Bulk modulus of a diamond lattice from a Stillinger-Weber type potential

Result

B = √3 φ″(r₀) / (12 r₀)

Here φ(r) is the pair energy of one bond, counted once, r₀ is the bond length at which φ has its minimum, and a prime means d/dr. The page first shows an attempt that misses this result by a factor of 8, then repairs it. The worked case is a model of germanium with a refitted parameter set.

1. Model and conventions

The lattice is static: thermal motion and zero-point motion are left out. With E the energy and V the volume of the same set of atoms, the pressure is P = −dE/dV and the bulk modulus is B = −V dP/dV = V d²E/dV², taken at P = 0.

The pair term, with x = r/σ, is

φ(r) = ε f(x)
f(x) = A (b x⁻⁴ − 1) exp[1/(x − x_c)] for x < x_c, and f(x) = 0 for x ≥ x_c.

The refitted set is represented by assumed parameters: ε = 1.9 eV, σ = 0.218 nm, A = 7.05, b = 0.602 and x_c = 1.8. All moduli computed from them belong to this model.

The three-body term for two bonds that meet at an atom is

h = λ ε (cos θ + 1/3)² g(r₁) g(r₂),

where θ is the angle between the bonds, λ is a positive number and g is a smooth radial factor that vanishes from the same cutoff x_c σ onwards.

Setting f′(x) = 0 gives the condition for the minimum x₀:

4b x₀⁻⁵ = (1 − b x₀⁻⁴) / (x_c − x₀)².

Its root is x₀ = 1.122, so r₀ = x₀σ = 0.2447 nm. Differentiating once more and using this condition gives

f″(x₀) = A exp[1/(x₀ − x_c)] × [20b x₀⁻⁶ + 4b x₀⁻⁵/(x_c − x₀)² + 2(1 − b x₀⁻⁴)/(x_c − x₀)³].

The condition for x₀ makes 1 − b x₀⁻⁴ positive, so every term in the bracket is positive and x₀ is a minimum. The curvature of the bond energy is φ″(r₀) = ε f″(x₀)/σ² = 835 eV/nm².

2. WRONG ATTEMPT: do not copy

The following derivation contains an error, and its final answer is wrong.

Step 1. Each atom has four bonds, and each bond is shared by two atoms. The energy per atom is therefore E = 2φ(r).

Step 2. The bond runs along a quarter of the body diagonal of the cubic cell, so r = √3 a/4 and a = 4r/√3, with a the cubic lattice constant.

Step 3. The volume per atom is V = a³ = 64r³/(3√3).

Step 4. Since E′(r₀) = 0, the chain rule leaves d²E/dV² = E″(r₀)/(dV/dr)². For any volume of the form V = C r³, with C a constant, dV/dr = 3C r². Hence

B = C r₀³ × 2φ″(r₀)/(9C² r₀⁴) = 2φ″(r₀)/(9C r₀).

Step 5. Inserting C = 64/(3√3) gives

B_wrong = √3 φ″(r₀)/(96 r₀).

For the assumed set this is 9.86 GPa.

3. The symptom

The first warning is a comparison with germanium. The compiled bulk modulus is 75.8 GPa (Toher 2017). The compiled elastic constants C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015) give, through the cubic relation B = (C₁₁ + 2C₁₂)/3, a value of 75 GPa. The wrong attempt yields less than a fifth of either value.

This comparison alone does not convict the derivation, because ε is assumed and B is proportional to ε. A second test needs no measured value: repeat the attempt with another repeat cell of the same crystal.

Suppose the energy is still that of one atom, but the volume is that of a repeat cell with n atoms. Then C is n times the constant that belongs to one atom, and B comes out proportional to 1/n. The assumed set gives:

Primitive cell, n = 2: 39.4 GPa
Cubic cell, n = 8: 9.86 GPa
Cubic cell doubled along each axis, n = 64: 1.23 GPa

The three cells describe one and the same crystal. A bulk modulus that changes with the choice of cell cannot be a property of that crystal, so energy and volume refer to different numbers of atoms.

4. The faulty line

The fault is in Step 3. The cubic cell of the diamond lattice holds 8 atoms: a face-centred cubic lattice has 4 points per cubic cell, and each point carries 2 atoms. The volume a³ thus belongs to 8 atoms, while the energy 2φ in Step 1 belongs to one.

Steps 1, 2 and 4 stand. Step 5 inherits the wrong constant C.

5. Mended derivation

The three-body term drops out

The four bonds of an atom point along (1,1,1), (1,−1,−1), (−1,1,−1) and (−1,−1,1). Each vector has length √3, and any two of them have the scalar product −1. Hence cos θ = −1/3 for every pair of bonds.

A uniform change of volume scales all bond lengths by the same factor and leaves the angles alone. The bracket cos θ + 1/3 then stays at zero, and h = 0 at every volume considered.

The square does a second job. The derivative of h with respect to any atomic position contains the factor cos θ + 1/3 as well, so the three-body forces also vanish. The pair forces on each atom cancel because the four bond vectors add up to zero. The scaled lattice is therefore free of forces on its atoms, and no internal displacement enters the derivative.

Second neighbours stay outside the cutoff

The second-neighbour distance is a/√2 = r√(8/3). At the minimum it equals 1.833 σ, which lies above the cutoff at 1.8 σ. The inequality is strict, so it also holds for small changes of volume. Four bonds per atom then carry all the pair energy, and E = 2φ(r) per atom.

The correct volume

The volume per atom is

Ω = a³/8 = 8r³/(3√3).

The modulus

The constant in Step 4 is now C = 8/(3√3). Therefore

B = 2φ″(r₀)/(9C r₀) = 2 × 3√3 φ″(r₀)/(72 r₀) = √3 φ″(r₀)/(12 r₀).

The same result follows from the whole cubic cell. Its energy is 16φ and its volume is a³. Both are 8 times the values per atom. In V d²E/dV² the energy contributes a factor 8, the leading V another 8, and the two derivatives 1/8², so the factors cancel. The modulus no longer depends on the choice of cell.

The premises used are a static lattice, pair and three-body terms that reach first neighbours only, a three-body term that is quadratic in cos θ + 1/3, and a bond length at the minimum of φ. The parameter λ does not appear in the result, so under these premises a fit to the bulk modulus cannot determine λ.

6. Size of the error in the germanium model

Correct formula: B = 78.9 GPa
Wrong attempt: B_wrong = 9.86 GPa
Difference: B − B_wrong = 69.0 GPa

The wrong value is one eighth of the correct one, a relative error of −7/8. This ratio does not depend on the assumed parameters, because both formulas contain the same φ″(r₀)/r₀.

The correct model value is 1.04 times the compiled bulk modulus of germanium.

7. A check with two static runs

The pressure of the scaled lattice follows from E = 2φ and Ω:

P(r) = −(dE/dr)/(dΩ/dr) = −√3 φ′(r)/(4r²).

Since V is proportional to r³, V dP/dV = (r/3) dP/dr. Scale the cell edges once by 1 − δ and once by 1 + δ, starting from the minimum, and call the pressures P₋ and P₊. The central difference is then

B ≈ (P₋ − P₊)/(6δ).

With δ = 0.001 the model gives:

P₋ = 0.238 GPa
P₊ = −0.236 GPa
(P₋ − P₊)/(6δ) = 78.9 GPa

This agrees with the closed formula to within one part in a thousand. The wrong attempt would predict 3B_wrong δ = 0.0296 GPa for P₋ to first order in δ.

Which of the two moduli gives the slope of the model's pressure at the minimum? The plot shows P against the relative change s of the cell edge for the assumed parameter set, together with the straight lines −3Bs and −3B_wrong s. The model curve touches the line of the correct formula at s = 0 and bends slightly away from it on both sides, while the line of the wrong attempt is much too flat.

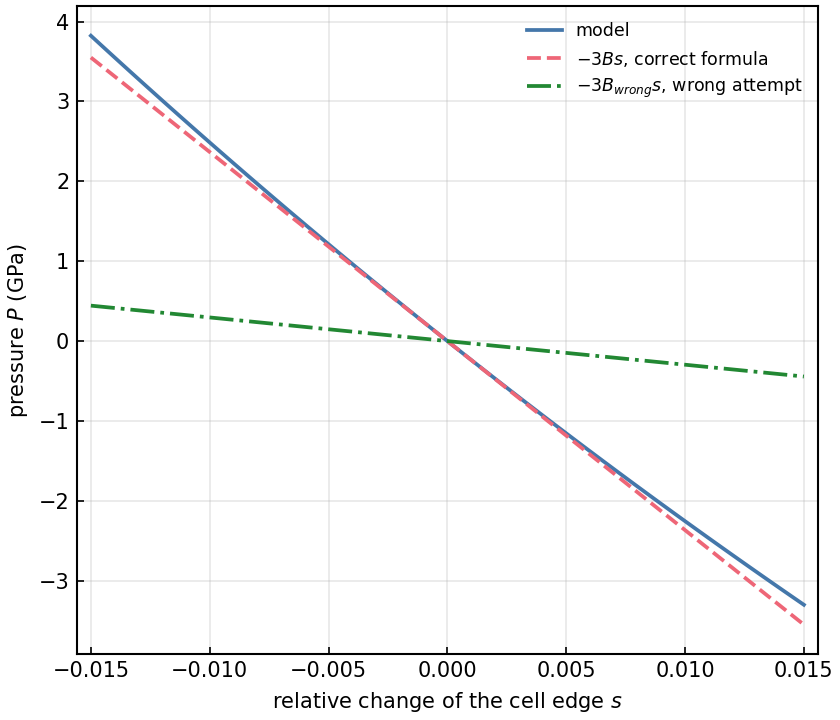

Take the pressure from the total energy and the total volume of the simulated cell. If the energy per atom is again divided by changes of a³, the pressures shrink by the same factor of 8, and the check confirms the wrong modulus.

8. What the slip does to a refit

Suppose ε is to be readjusted so that the model reproduces the compiled bulk modulus of 75.8 GPa, while σ, A, b, x_c and λ stay fixed. The length r₀ does not depend on ε, and B is proportional to ε. The new value is

ε_new = ε × B_target/B.

With the correct formula, ε_new = 1.83 eV. With the wrong one, ε_new = 14.6 eV, which is 8 times as large.

The energy per atom relative to separated atoms is 2ε_new f(x₀). It is −3.65 eV after the correct refit and −29.2 eV after the wrong one.

The error also reaches the dynamics. Both the pair term and the three-body term are proportional to ε, so the slip multiplies the whole potential energy by 8. Two consequences follow:

• Molecular dynamics: all harmonic force constants grow by 8. At fixed masses the vibrational frequencies grow by √8, and a time step chosen as a fixed fraction of the shortest period shrinks by √8.

• Kinetic Monte Carlo: at a fixed cell, multiplying the energy by a positive constant leaves minima and saddle points where they are. Every migration barrier E_b computed from the potential becomes 8E_b. With an unchanged barrier, a rate contains exp(−E_b/k_BT); after the slip it contains exp(−8E_b/k_BT).

Before differentiating, write the number of atoms next to E and next to V. The two numbers must be equal: 1 with 2φ and a³/8, or 8 with 16φ and a³.